\section*{Transverse susceptibility, Goldstone mode and spin-wave stiffness}

The spin-wave stiffness $D$ of a ferromagnetic layer fixes the energy $\hbar\omega=Dq^2$ of a precession of the magnetisation with small wave vector $q$. The nine problems below obtain $D$ from the band dispersion and the on-site repulsion in the random phase approximation (RPA), and evaluate it for a model of a half-metallic contact layer.

\paragraph{Model and conventions.}
Electrons occupy one band on a cubic lattice of $N$ sites $\mathbf R_i$, with volume $\Omega$ per site and periodic boundary conditions. Two electrons on the same site repel each other with energy $U>0$:
\begin{equation}
H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\label{eq:H}
\end{equation}
Here $c_{\mathbf k\sigma}=N^{-1/2}\sum_i e^{-i\mathbf k\cdot\mathbf R_i}c_{i\sigma}$ removes an electron of spin $\sigma$, and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. The band $\varepsilon_{\mathbf k}$ is smooth and has cubic symmetry, including $\varepsilon_{-\mathbf k}=\varepsilon_{\mathbf k}$; the gradient $\nabla$ acts on $\mathbf k$. The model contains no spin--orbit or dipolar coupling, and the temperature is zero unless one is stated. Spin operators are dimensionless:
\begin{equation}
S_i^+=S_i^x+iS_i^y=c^\dagger_{i\uparrow}c_{i\downarrow},\qquad
S_i^-=c^\dagger_{i\downarrow}c_{i\uparrow},\qquad
S_i^z=\tfrac12\left(n_{i\uparrow}-n_{i\downarrow}\right).
\end{equation}
With occupation numbers $f_{\mathbf k\sigma}$, the number of electrons of spin $\sigma$ per site is $n_\sigma=N^{-1}\sum_{\mathbf k}f_{\mathbf k\sigma}$. Spin up is the majority spin, and $m=n_\uparrow-n_\downarrow$ is the polarisation per site. A band mass is written $m^*$.

\subsection*{Problem 1. The exchange splitting}

Decouple the interaction in the Hartree--Fock approximation, allowing the local spin to point in any direction. Find the bands of a state polarised uniformly along $z$.

\paragraph{Solution.}
In $c^\dagger_{i\uparrow}c_{i\uparrow}c^\dagger_{i\downarrow}c_{i\downarrow}$ a creation operator can be paired with the annihilation operator of the same spin or with that of the opposite spin. By Wick's theorem the second pairing carries a minus sign. Up to a constant,
\begin{equation}
Un_{i\uparrow}n_{i\downarrow}\;\to\;
U\left(\langle n_{i\uparrow}\rangle n_{i\downarrow}+\langle n_{i\downarrow}\rangle n_{i\uparrow}\right)
-U\left(\langle S_i^+\rangle S_i^-+\langle S_i^-\rangle S_i^+\right).
\label{eq:HF}
\end{equation}
With $n_i=n_{i\uparrow}+n_{i\downarrow}$ the right side equals $\tfrac12U\langle n_i\rangle n_i-2U\langle\mathbf S_i\rangle\cdot\mathbf S_i$. Each electron therefore feels an exchange field that points along the local average spin and turns with it.

In the uniform state $\langle S_i^\pm\rangle=0$, and the bands are $E_{\mathbf k\uparrow}=\varepsilon_{\mathbf k}+Un_\downarrow$ and $E_{\mathbf k\downarrow}=\varepsilon_{\mathbf k}+Un_\uparrow$. They are rigidly split by
\begin{equation}
\Delta=E_{\mathbf k\downarrow}-E_{\mathbf k\uparrow}=Um .
\label{eq:split}
\end{equation}
Both bands are filled up to a common Fermi level, and the filling must reproduce the $n_\sigma$ that define them. We take as the reference state a self-consistent solution with $m>0$. It is called a half-metal if the Fermi level cuts the majority band and lies below the bottom of the minority band.

\subsection*{Problem 2. The bare spin-flip response}

Apply a weak rotating transverse field whose amplitude $b$ has the dimension of energy:
\begin{equation}
H'=-b\,e^{-i\omega t}\sum_i e^{i\mathbf q\cdot\mathbf R_i}S_i^-+\text{h.c.}
\label{eq:drive}
\end{equation}
Write the linear response as $\langle S_i^+\rangle=s\,e^{i(\mathbf q\cdot\mathbf R_i-\omega t)}$ and define the transverse susceptibility by $\chi^{+-}=s/b$. The field is switched on slowly, so $\omega$ carries an infinitesimal positive imaginary part. Find the response $\chi_0^{+-}$ when the mean field of Problem 1 is held fixed.

\paragraph{Solution.}
Introduce the pair operator $\rho_{\mathbf k}=c^\dagger_{\mathbf k\uparrow}c_{\mathbf k+\mathbf q\downarrow}$. The site sum in Eq.~\eqref{eq:drive} equals $\sum_{\mathbf k}\rho^\dagger_{\mathbf k}$, and the response is $s\,e^{-i\omega t}=N^{-1}\sum_{\mathbf k}\langle\rho_{\mathbf k}\rangle$. With $H_0$ the Hamiltonian of the fixed bands $E_{\mathbf k\sigma}$, the fermion anticommutation rules give
\begin{equation}
[\rho_{\mathbf k},H_0]=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}+\Delta)\rho_{\mathbf k},\qquad
[\rho_{\mathbf k},\rho^\dagger_{\mathbf k'}]=\delta_{\mathbf k\mathbf k'}\left(n_{\mathbf k\uparrow}-n_{\mathbf k+\mathbf q\downarrow}\right),
\end{equation}
and $[\rho_{\mathbf k},\rho_{\mathbf k'}]=0$. Insert these in the equation of motion $i\hbar\dot\rho_{\mathbf k}=[\rho_{\mathbf k},H_0+H']$. To first order in $b$ the number operators $n_{\mathbf k\sigma}$ may be replaced by their unperturbed averages, so
\begin{equation}
\hbar\omega\langle\rho_{\mathbf k}\rangle=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}+\Delta)\langle\rho_{\mathbf k}\rangle
-b\,e^{-i\omega t}\left(f_{\mathbf k\uparrow}-f_{\mathbf k+\mathbf q\downarrow}\right).
\end{equation}
Solving for $\langle\rho_{\mathbf k}\rangle$ and summing over $\mathbf k$ gives
\begin{equation}
\chi_0^{+-}(\mathbf q,\omega)=\frac1N\sum_{\mathbf k}
\frac{f_{\mathbf k\uparrow}-f_{\mathbf k+\mathbf q\downarrow}}
{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}+\Delta-\hbar\omega}.
\label{eq:chi0}
\end{equation}
The poles of this sum are the energies of single-electron spin flips. For large $N$ they merge into a band of excitations, the Stoner continuum.

\subsection*{Problem 3. The RPA susceptibility}

Let the mean field follow the motion of the spins, and find the resulting susceptibility. This time-dependent Hartree--Fock treatment defines the RPA in the transverse channel.

\paragraph{Solution.}
The perturbation changes the total $S^z$ by one unit, while $n_{i\sigma}$ conserves it and the reference state has a definite total $S^z$. Hence the densities $\langle n_{i\sigma}\rangle$ have no term of first order in $b$, and the first bracket of Eq.~\eqref{eq:HF} is unchanged. The second bracket has the form of Eq.~\eqref{eq:drive} with $Us$ in place of $b$. The electrons thus respond with $\chi_0^{+-}$ to the total field $b+Us$:
\begin{equation}
s=\chi_0^{+-}(b+Us)
\quad\Longrightarrow\quad
\chi^{+-}(\mathbf q,\omega)=\frac{\chi_0^{+-}(\mathbf q,\omega)}{1-U\chi_0^{+-}(\mathbf q,\omega)} .
\label{eq:rpa}
\end{equation}
Expanding in $U$ gives $\chi_0^{+-}+\chi_0^{+-}U\chi_0^{+-}+\dots$. In diagrams this is the particle--hole ladder: each $\chi_0^{+-}$ is a pair of Hartree--Fock propagators, one for each spin, and each $U$ is a rung joining them.

A precession with $s\neq0$ persists without a drive when
\begin{equation}
U\chi_0^{+-}(\mathbf q,\omega)=1 .
\label{eq:pole}
\end{equation}
A solution outside the Stoner continuum is a collective mode, the spin wave. Its quantum is the magnon.

\subsection*{Problem 4. The Goldstone mode}

Evaluate $\chi^{+-}$ at $\mathbf q=0$. Compare it with the response that follows from the spin-rotation symmetry of Eq.~\eqref{eq:H} without any decoupling.

\paragraph{Solution.}
At $\mathbf q=0$ all denominators in Eq.~\eqref{eq:chi0} are equal, and the numerators sum to $Nm$. Therefore
\begin{equation}
\chi_0^{+-}(0,\omega)=\frac{m}{\Delta-\hbar\omega},\qquad
\chi^{+-}(0,\omega)=\frac{m}{\Delta-Um-\hbar\omega}.
\end{equation}
The ladder moves the pole from $\hbar\omega=\Delta$ to $\hbar\omega=\Delta-Um$. By the self-consistency condition \eqref{eq:split} this energy is zero:
\begin{equation}
\chi^{+-}(0,\omega)=-\frac{m}{\hbar\omega}.
\label{eq:gold}
\end{equation}

For the comparison take $S^+_{\rm tot}=\sum_iS_i^+$. It commutes with the band term of $H$, because $\varepsilon_{\mathbf k}$ is the same for both spins. It also commutes with the interaction, because $S_i^+$ turns a singly occupied site into a singly occupied site and annihilates an empty or doubly occupied one. Its motion is thus caused by $H'$ alone. Using $[S^+_{\rm tot},S^-_{\rm tot}]=2S^z_{\rm tot}$ in a ground state of polarisation $m$, we find to first order
\begin{equation}
i\hbar\frac{d}{dt}\langle S^+_{\rm tot}\rangle=-Nm\,b\,e^{-i\omega t}.
\end{equation}
This reads $\hbar\omega s=-mb$, which is Eq.~\eqref{eq:gold} again. The zero-frequency pole is the Goldstone mode: a rigid rotation of all spins costs no energy. The RPA respects this symmetry provided that the same $U$ produces the splitting and enters the ladder. A splitting chosen independently of $U$ leaves the mode at the spurious energy $\Delta-Um$.

\subsection*{Problem 5. The spin-wave stiffness}

Solve Eq.~\eqref{eq:pole} to second order in $q$ for an arbitrary cubic band.

\paragraph{Solution.}
Split Eq.~\eqref{eq:chi0} into its two spin parts, and shift $\mathbf k\to\mathbf k-\mathbf q$ in the minority part so that neither occupation depends on $\mathbf q$:
\begin{equation}
\chi_0^{+-}=\frac1N\sum_{\mathbf k}\left[\frac{f_{\mathbf k\uparrow}}{\Delta+\delta_\uparrow}-\frac{f_{\mathbf k\downarrow}}{\Delta+\delta_\downarrow}\right].
\end{equation}
Here $\delta_\uparrow=\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega$ and $\delta_\downarrow=\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k-\mathbf q}-\hbar\omega$. Taylor expansion gives, with the upper sign for spin up,
\begin{equation}
\delta_{\uparrow,\downarrow}=\mathbf q\cdot\nabla\varepsilon_{\mathbf k}\pm\tfrac12(\mathbf q\cdot\nabla)^2\varepsilon_{\mathbf k}-\hbar\omega+O(q^3).
\end{equation}
Take $q$ and $\omega$ small enough that $|\delta_\sigma|\ll\Delta$ for all occupied states, and count $\hbar\omega$ as being of order $q^2$. Then $1/(\Delta+\delta)=1/\Delta-\delta/\Delta^2+\delta^2/\Delta^3-\dots$. Terms odd in $\mathbf q$ cancel between $\mathbf k$ and $-\mathbf k$, which leaves
\begin{equation}
\begin{split}
\chi_0^{+-}={}&\frac m\Delta+\frac{m\hbar\omega}{\Delta^2}
-\frac1{N\Delta^2}\sum_{\mathbf k}\Big[(f_{\mathbf k\uparrow}+f_{\mathbf k\downarrow})\frac{(\mathbf q\cdot\nabla)^2\varepsilon_{\mathbf k}}{2}\\
&-(f_{\mathbf k\uparrow}-f_{\mathbf k\downarrow})\frac{(\mathbf q\cdot\nabla\varepsilon_{\mathbf k})^2}{\Delta}\Big]+O(q^4).
\end{split}
\end{equation}
A second-rank tensor with cubic symmetry is one third of its trace times the unit tensor. Under the sum we may therefore replace $(\mathbf q\cdot\nabla)^2\varepsilon_{\mathbf k}$ by $q^2\nabla^2\varepsilon_{\mathbf k}/3$ and $(\mathbf q\cdot\nabla\varepsilon_{\mathbf k})^2$ by $q^2|\nabla\varepsilon_{\mathbf k}|^2/3$. With $Um=\Delta$ the result is $1-U\chi_0^{+-}=(Dq^2-\hbar\omega)/\Delta+O(q^4)$, where
\begin{equation}
D=\frac1{3mN}\sum_{\mathbf k}\left[(f_{\mathbf k\uparrow}+f_{\mathbf k\downarrow})\frac{\nabla^2\varepsilon_{\mathbf k}}{2}
-(f_{\mathbf k\uparrow}-f_{\mathbf k\downarrow})\frac{|\nabla\varepsilon_{\mathbf k}|^2}{\Delta}\right].
\label{eq:D}
\end{equation}
The numerator of Eq.~\eqref{eq:rpa} is $m/\Delta$ to leading order, so
\begin{equation}
\chi^{+-}(\mathbf q,\omega)\simeq\frac{m}{Dq^2-\hbar\omega}.
\label{eq:small}
\end{equation}
The Goldstone pole has become a spin wave with $\hbar\omega=Dq^2$ and spectral weight $m$. The first term of Eq.~\eqref{eq:D} sums the band curvature over all electrons. The second sums the squared band slope over the singly occupied states, and it lowers $D$ because $f_{\mathbf k\uparrow}\ge f_{\mathbf k\downarrow}$.

\subsection*{Problem 6. A fully polarised parabolic band}

Pass to the continuum form of the model: take $\varepsilon_{\mathbf k}=\hbar^2k^2/2m^*$ for all $\mathbf k$ and replace $N^{-1}\sum_{\mathbf k}$ by $\Omega\int d^3k/(2\pi)^3$. For $n$ electrons per site, find the condition for a half-metal and its stiffness.

\paragraph{Solution.}
With all electrons in the majority band, $m=n$ and $\Delta=Un$. They fill a sphere of radius $k_F$, and the Fermi energy measured from the bottom of that band is $E_F$:
\begin{equation}
k_F=\left(\frac{6\pi^2n}{\Omega}\right)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m^*}.
\label{eq:kF}
\end{equation}
The minority band starts at $\Delta$, so this state is a self-consistent half-metal when $\Delta>E_F$, that is, when $U>E_F/n$.

For the parabola, $\nabla^2\varepsilon_{\mathbf k}=3\hbar^2/m^*$ and $|\nabla\varepsilon_{\mathbf k}|^2=2\hbar^2\varepsilon_{\mathbf k}/m^*$. The average of $\varepsilon_{\mathbf k}$ over the Fermi sphere is $3E_F/5$. Equation~\eqref{eq:D} with $f_{\mathbf k\downarrow}=0$ becomes
\begin{equation}
D=\frac13\left[\frac{3\hbar^2}{2m^*}-\frac{2\hbar^2}{m^*\Delta}\,\frac{3E_F}{5}\right]
=\frac{\hbar^2}{2m^*}\left(1-\frac{4E_F}{5\Delta}\right).
\label{eq:Dpar}
\end{equation}
Within the half-metallic range $D$ is positive. It rises from $\hbar^2/10m^*$ at the threshold $\Delta=E_F$ towards $\hbar^2/2m^*$ as $\Delta/E_F\to\infty$.

\subsection*{Problem 7. The whole spin-wave branch}

For the half-metal of Problem 6, find the lower edge of the Stoner continuum and solve Eq.~\eqref{eq:pole} below it without expanding in $q$. Recover $D$ and find the term of order $q^4$.

\paragraph{Solution.}
Put $p=q/k_F$, and let $x$ be the component of $\mathbf k/k_F$ along $\mathbf q$. A spin flip costs $\Delta+E_F(p^2+2px)$ with $-1\le x\le1$, so the lower edge is
\begin{equation}
E_{\rm edge}(q)=\Delta+E_F(p^2-2p).
\label{eq:edge}
\end{equation}
Its minimum, at $q=k_F$, is the spin-flip gap $\Delta-E_F$.

Slicing the Fermi sphere perpendicular to $\mathbf q$ shows that a fraction $\tfrac34(1-x^2)\,dx$ of the electrons lies in $dx$. Define $w$ by
\begin{equation}
\hbar\omega=\Delta+E_F(p^2-2pw),
\label{eq:w}
\end{equation}
so that $w>1$ means an energy below the edge. Equation~\eqref{eq:chi0} then gives $\chi_0^{+-}=m\,g(w)/(2pE_F)$, with
\begin{equation}
g(w)=\frac34\int_{-1}^{1}\frac{1-x^2}{w+x}\,dx
=\frac34\left[2w+(1-w^2)\ln\frac{w+1}{w-1}\right].
\label{eq:g}
\end{equation}
The integral follows from $(1-x^2)/(w+x)=w-x+(1-w^2)/(w+x)$. The pole condition becomes
\begin{equation}
g(w)=y,\qquad y=\frac{2pE_F}{\Delta}.
\label{eq:gy}
\end{equation}
The integrand shows that $g$ falls monotonically from $g(1)=3/2$ to zero as $w$ grows. There is thus one root with $w>1$ for each $0<y<3/2$. Its frequency is real, so the mode is undamped in the RPA. The branch meets the continuum at $y=3/2$, $w=1$, where
\begin{equation}
q_c=\frac{3\Delta}{4E_F}\,k_F,\qquad
\hbar\omega_c=\Delta\left(\frac{9\Delta}{16E_F}-\frac12\right).
\label{eq:end}
\end{equation}

Small $q$ corresponds to large $w$. The averages of $x^2$ and $x^4$ over the sphere are $1/5$ and $3/35$, so expansion of the integrand and inversion of the series give
\begin{equation}
g=\frac1w+\frac1{5w^3}+\frac3{35w^5}+\dots,\qquad
w=\frac1y+\frac y5+\frac{y^3}{175}+\dots
\end{equation}
On substitution in Eq.~\eqref{eq:w} the term $1/y$ cancels $\Delta$, as Problem 4 requires. What remains is
\begin{equation}
\hbar\omega=E_F\left(1-\frac{4E_F}{5\Delta}\right)p^2-\frac{16}{175}\,\frac{E_F^4}{\Delta^3}\,p^4+O(p^6).
\label{eq:quartic}
\end{equation}
Since $E_Fp^2=\hbar^2q^2/2m^*$, the first term reproduces Eq.~\eqref{eq:Dpar}. The second bends the branch below the parabola $Dq^2$.

\subsection*{Problem 8. Exchange stiffness and thermal magnons}

Let $D>0$. (a) The micromagnetic exchange stiffness $A$ is defined by the energy density $A\sum_\alpha|\partial\mathbf u/\partial r_\alpha|^2$, where $\mathbf u$ is the unit vector along the local spin and $r_\alpha$ are the Cartesian coordinates. Express $A$ through $D$. (b) Find the loss of polarisation at temperature $T$ under the following premises: magnons are free bosons with zero chemical potential, their energy is $Dq^2$ at all $q$ with the zero-temperature $D$, and no other excitations are counted.

\paragraph{Solution.}
(a) A static field of small wave vector $q$ tilts the spins by a small angle $\theta$ into a spiral. The spin per site is $m/2$, so $s=m\theta/2$, and $\sum_\alpha|\partial\mathbf u/\partial r_\alpha|^2=\theta^2q^2$. For real $b$ and $s$, the coupling \eqref{eq:drive} is $-2bs$ per site. The work needed to build up the spiral is then $\int2b\,ds=s^2/\chi^{+-}(\mathbf q,0)$ per site. By Eq.~\eqref{eq:small} this equals $mDq^2\theta^2/4$. Equating it to $\Omega A\theta^2q^2$ gives
\begin{equation}
A=\frac{mD}{4\Omega}.
\label{eq:A}
\end{equation}

(b) A magnon is created by $\sum_ie^{i\mathbf q\cdot\mathbf R_i}S_i^-$. It lowers the total $S^z$ by one and hence $Nm$ by two. Expand the Bose function as $\sum_{l\ge1}e^{-lDq^2/k_BT}$. Each Gaussian contributes $(k_BT/4\pi lD)^{3/2}$ to the magnon density, and the sum over $l$ is a Riemann zeta function. The fractional loss is
\begin{equation}
\frac{\delta m}{m}=\frac{2\Omega}{m}\int\frac{d^3q}{(2\pi)^3}\,\frac1{e^{Dq^2/k_BT}-1}
=\frac{2\Omega}{m}\,\zeta(3/2)\left(\frac{k_BT}{4\pi D}\right)^{3/2}.
\label{eq:bloch}
\end{equation}

\subsection*{Problem 9. A model for a half-metallic CrO$_2$ contact layer}

Treat a CrO$_2$ contact layer under the premise that it is a half-metal, and represent it by the model of Problem 6. Use the assumed round parameters $\Omega=0.03$~nm$^3$, $n=0.5$, $m^*=5\,m_e$ and $U=2.5$~eV, where $m_e$ is the free-electron mass. All results below belong to this model and are not data on the compound.

(a) Check that the state is half-metallic and find $D$. (b) Compare $Dq^2$ with the full RPA branch. (c) Find $A$ and the loss of polarisation at $T=300$~K. (d) Find the frequency of the lowest standing spin wave across a layer of thickness $d=10$~nm, assuming the bulk law $Dq^2$ and zero slope of the precession amplitude at both surfaces.

\paragraph{Solution.}
(a) Equation~\eqref{eq:kF} gives $k_F=9.96$~nm$^{-1}$ and $E_F=0.755$~eV. The splitting $\Delta=Un=1.25$~eV exceeds $E_F$, so the model is a half-metal, with a spin-flip gap of $0.495$~eV. It remains one for any $U$ above $E_F/n=1.51$~eV.

The prefactor in Eq.~\eqref{eq:Dpar} is $\hbar^2/2m^*=7.62$~meV\,nm$^2$, and the band-slope term removes the fraction $4E_F/5\Delta=0.483$ of it. Hence
\begin{equation}
D=3.94~\text{meV\,nm}^2 .
\end{equation}

(b) For each $q$, solve Eq.~\eqref{eq:gy} for $w$ with the function \eqref{eq:g}, and insert the root in Eq.~\eqref{eq:w}. The last column of the table is the continuum edge \eqref{eq:edge}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$q/k_F$ & $q$ (nm$^{-1}$) & $Dq^2$ (meV) & RPA pole (meV) & $E_{\rm edge}$ (meV)\\
\hline
$0.1$ & $1.00$ & $3.90$ & $3.90$ & $1106.5$\\
$0.3$ & $2.99$ & $35.12$ & $34.99$ & $864.8$\\
$0.6$ & $5.97$ & $140.47$ & $138.34$ & $615.5$\\
$0.9$ & $8.96$ & $316.06$ & $303.94$ & $502.2$\\
\hline
\end{tabular}
\end{center}
In each row the pole lies below the continuum. It also lies below $Dq^2$, in agreement with the sign of the quartic term in Eq.~\eqref{eq:quartic}; the shortfall grows from $0.039$\,\% in the first row to $3.8$\,\% in the last. By Eq.~\eqref{eq:end} the branch reaches the continuum at $q_c=12.4$~nm$^{-1}$ and $\hbar\omega_c=539$~meV.

The wave vector $q$ runs in the figure from near zero to $q_c=1.24\,k_F$, and the RPA pole, the parabola $Dq^2$ and the edge $E_{\rm edge}$ are plotted against it at fixed $\Delta=1.25$~eV and $E_F=0.755$~eV. The pole follows $Dq^2$ closely while the continuum lies far above it, and bends below the parabola as the two approach. The edge falls to the spin-flip gap at $q=k_F$ and rises again before the branch meets it at $q_c$.

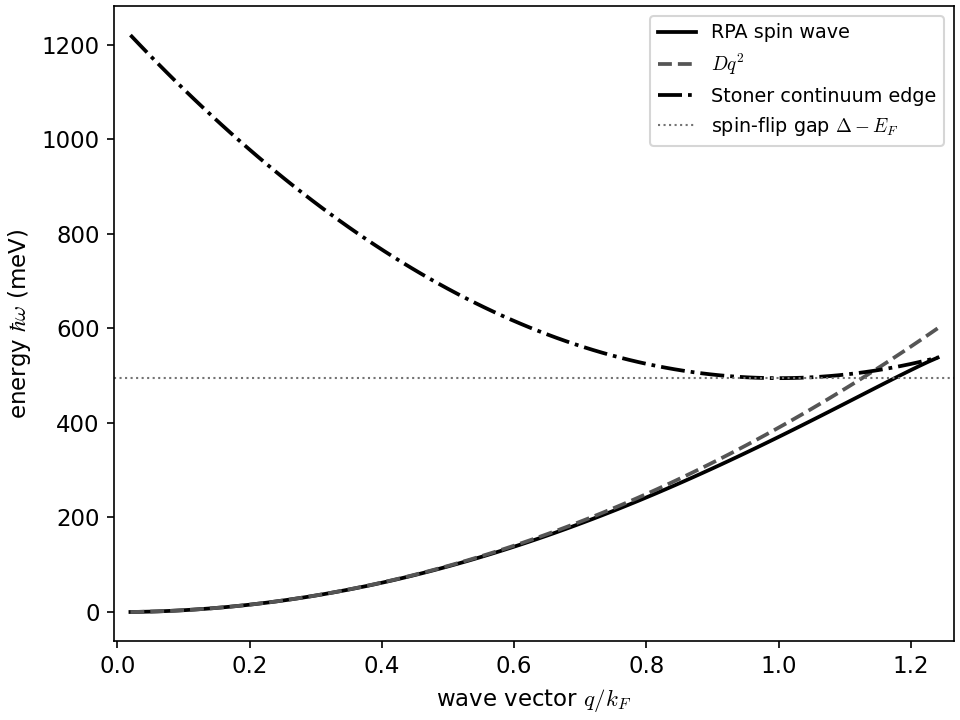

(c) With $m=n$, Eq.~\eqref{eq:A} gives $A=2.63$~pJ/m. Under the premises of Problem 8(b), Eq.~\eqref{eq:bloch} gives a loss $\delta m/m=11.8$\,\% at $300$~K.

(d) Let $z'$ be the depth in the layer. The lowest non-uniform amplitude with zero slope at $z'=0$ and $z'=d$ is $\cos(\pi z'/d)$, so $q=\pi/d$ and
\begin{equation}
\hbar\omega=D\left(\frac{\pi}{d}\right)^2=0.388~\text{meV},\qquad
\frac{\omega}{2\pi}=93.9~\text{GHz}.
\end{equation}
Flipping the spin of a single electron in the model half-metal costs at least $495$~meV. The collective mode of the layer lies lower by a factor of more than a hundred, and its energy falls as $1/d^2$ towards the Goldstone mode at zero.